\textbf{Student.} Charge equalisation on a chain gives a cubic polarisability, and a bond hardness makes it linear. But that linear law treats every bond as alike. In polyyne, $\mathrm{H(C{\equiv}C)}_{N/2}\mathrm{H}$, triple and single bonds alternate. Why should I trust it there?

\textbf{Lecturer.} Let us find where the assumption enters. Put $N$ carbon sites on a line with spacing $a$, give the hydrogens no site, and apply a field $F$ along the line. Site $i$ carries charge $e q_i$, with $\sum_i q_i=0$ and on-site energy $\tfrac12\eta q_i^2$. There is no Coulomb coupling between sites. Minimising the energy at fixed total charge gives $q_i=eF(x_i-\bar x)/\eta$, so
\begin{equation}
\alpha=\frac{e^2}{\eta}\sum_{i=1}^{N}(x_i-\bar x)^2=\frac{e^2a^2N(N^2-1)}{12\,\eta}.
\end{equation}

\textbf{Student.} That is the cubic law. Now the cure.

\textbf{Lecturer.} Let $p_i$ be the charge number moved from site $i$ to site $i+1$, so $q_i=p_{i-1}-p_i$ with $p_0=p_N=0$. The dipole is $ea\sum_i p_i$. Each bond costs $\tfrac12\kappa p_i^2$, and stationarity gives
\begin{equation}
(\kappa+2\eta)p_i-\eta(p_{i-1}+p_{i+1})=eaF .
\end{equation}
The homogeneous solutions are $e^{\pm ki}$ with $\cosh k=1+\kappa/(2\eta)$. Fitting the ends and summing,
\begin{equation}
p_i=\frac{eaF}{\kappa}\,u_i,\qquad
u_i=1-\frac{\cosh k(i-N/2)}{\cosh (kN/2)},
\end{equation}
\begin{equation}
\alpha=\frac{e^2a^2}{\kappa}\left[N-\coth\frac k2\,\tanh\frac{kN}{2}\right].
\end{equation}
Since $\coth(k/2)=\sqrt{1+4\eta/\kappa}$, we get $\alpha\to Ne^2a^2/\kappa$ for $N\gg\sqrt{1+4\eta/\kappa}$.

\textbf{Student.} And the likeness of the bonds?

\textbf{Lecturer.} It sits in the constant coefficients and the constant right-hand side of the stationarity condition. They make $p_i$ uniform far from the ends, so the interior sites are neutral and $\eta$ drops out of the slope.

\textbf{Student.} Then alternation charges the interior sites, and $\eta$ comes back. The law could change a lot.

\textbf{Lecturer.} Let us calculate. Give triple bonds length $a(1-\varepsilon)$ and hardness $\kappa(1-\delta)$, and single bonds $a(1+\varepsilon)$ and $\kappa(1+\delta)$, with $|\delta|<1$. Deep inside a long chain, write $p=P+D$ on triple and $p=P-D$ on single bonds. The two stationarity conditions are
\begin{align}
\kappa(1-\delta)(P+D)+4\eta D&=eaF(1-\varepsilon),\\
\kappa(1+\delta)(P-D)-4\eta D&=eaF(1+\varepsilon).
\end{align}
With $P_0=eaF/\kappa$ and $t=\kappa/(\kappa+4\eta)=\tanh^2(k/2)$, half their sum and half their difference give
\begin{equation}
P=P_0+\delta D,\qquad D=t(\delta P-\varepsilon P_0),
\end{equation}
and therefore
\begin{equation}
D=\frac{t(\delta-\varepsilon)}{1-t\delta^2}\,P_0 .
\end{equation}
The mean dipole per bond is $ea(P-\varepsilon D)=ea[P_0+(\delta-\varepsilon)D]$. The polarisability per bond, which is the slope of $\alpha$ against $N$ in a long chain, becomes
\begin{equation}
\alpha_{\mathrm b}=\frac{e^2a^2}{\kappa}\left[1+\frac{t(\delta-\varepsilon)^2}{1-t\delta^2}\right]
\simeq\frac{e^2a^2}{\kappa}\left[1+t(\delta-\varepsilon)^2\right].
\end{equation}
The last form keeps terms up to second order in $\delta$ and $\varepsilon$.

\textbf{Student.} Why is there no first-order term?

\textbf{Lecturer.} Changing the sign of both $\delta$ and $\varepsilon$ exchanges the two kinds of bond. Deep inside the chain that is a shift by one bond, which leaves the slope unchanged, so odd orders cancel. The factor $t$ shows what $\eta$ does: a staggered transfer charges the sites, and for $\eta\gg\kappa$ that cost suppresses the correction.

\textbf{Student.} But a real chain has ends. Polyyne has a triple bond at both, so there is one more triple than single bond. Your exchange argument fails there.

\textbf{Lecturer.} It does, and the ends give a first-order term. The minimum energy is $-\tfrac12\alpha F^2$. To first order it changes through the parameters alone, with $p_i$ held at its uniform-chain value. With $s_i=(-1)^{i-1}$, equal to $+1$ on triple bonds,
\begin{equation}
\Delta\alpha_1=\frac{e^2a^2}{\kappa}\left[\delta\sum_{i=1}^{N-1} s_iu_i^2-2\varepsilon\sum_{i=1}^{N-1} s_iu_i\right].
\end{equation}
Set $r=e^{-k}$. For even $N$ and $kN\gg1$, $u_i$ is $1-r^i-r^{N-i}$ up to terms that vanish with $r^N$. Since $\sum_i s_i=1$, the geometric sums give
\begin{align}
\sum_i s_iu_i&\to1-\frac{2r}{1+r}=\sqrt t,\\
\sum_i s_iu_i^2&\to1-\frac{4r}{1+r}+\frac{2r^2}{1+r^2}=\frac{2t\sqrt t}{1+t}.
\end{align}
Hence
\begin{equation}
\Delta\alpha_1\to\frac{2e^2a^2\sqrt t}{\kappa}\left[\frac{\delta t}{1+t}-\varepsilon\right].
\end{equation}
This is a constant. It shifts the line $\alpha(N)$ at first order but leaves its slope alone, and its share per carbon falls as $1/N$.

\textbf{Student.} So the ends win in order and the interior wins in length. Give me numbers for polyyne.

\textbf{Lecturer.} They will be the model's numbers, because I have to assume its parameters: $a=1.3$~\AA, $\eta=10$~eV, $\kappa=5$~eV, $\delta=0.3$ and $\varepsilon=0.06$. The triple bond is thus taken as shorter and softer than the single bond. Then $t=0.111$, and the uniform chain has a slope, as a polarisability volume $\alpha/(4\pi\varepsilon_0)$, of 4.87 \AA$^3$ per carbon.

\textbf{Student.} And the correction to that slope?

\textbf{Lecturer.} The second-order formula gives 0.640 \%, and the full expression gives 0.646 \%. Now take a chain of 30 carbons. In units of $e^2a^2/\kappa$, the interior correction summed over $N$ is 0.194, while the first-order end term lowers $\alpha$ by 0.0200. At this length the interior correction is the larger.

\textbf{Student.} You are adding pieces of different order. What does the whole chain say?

\textbf{Lecturer.} Solve its $N-1$ stationarity conditions directly, with the alternating lengths and hardnesses in place. All orders and both ends are then included. The total polarisability exceeds that of the uniform chain by 0.528 \%, which is below one per cent.

\textbf{Student.} So the linear law survives, although its premise is false for polyyne.

\textbf{Lecturer.} Within this model, yes. Alternation changes the slope by the relative amount $t(\delta-\varepsilon)^2$ at leading order and adds a constant from the ends. The growth stays linear because the bond hardness still fixes a finite transfer in every interior bond.

How much would the slope change if the bonds differed more in hardness than I assumed? The plot shows its change relative to the uniform chain against $\delta$, with $\varepsilon=0.06$ and $\kappa=5$ eV held fixed, for $\eta=10$ eV and for half that value. The change vanishes at $\delta=\varepsilon$ and then grows with $\delta$, more slowly for the larger $\eta$, where the second-order formula falls visibly below the full expression only at strong alternation.

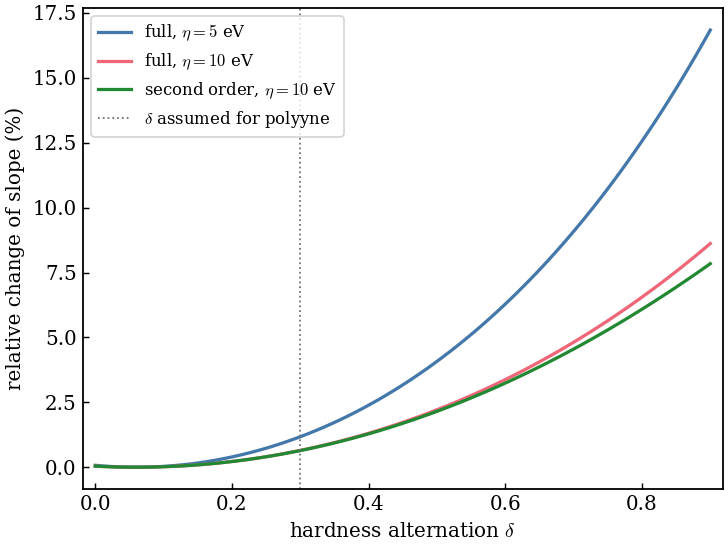

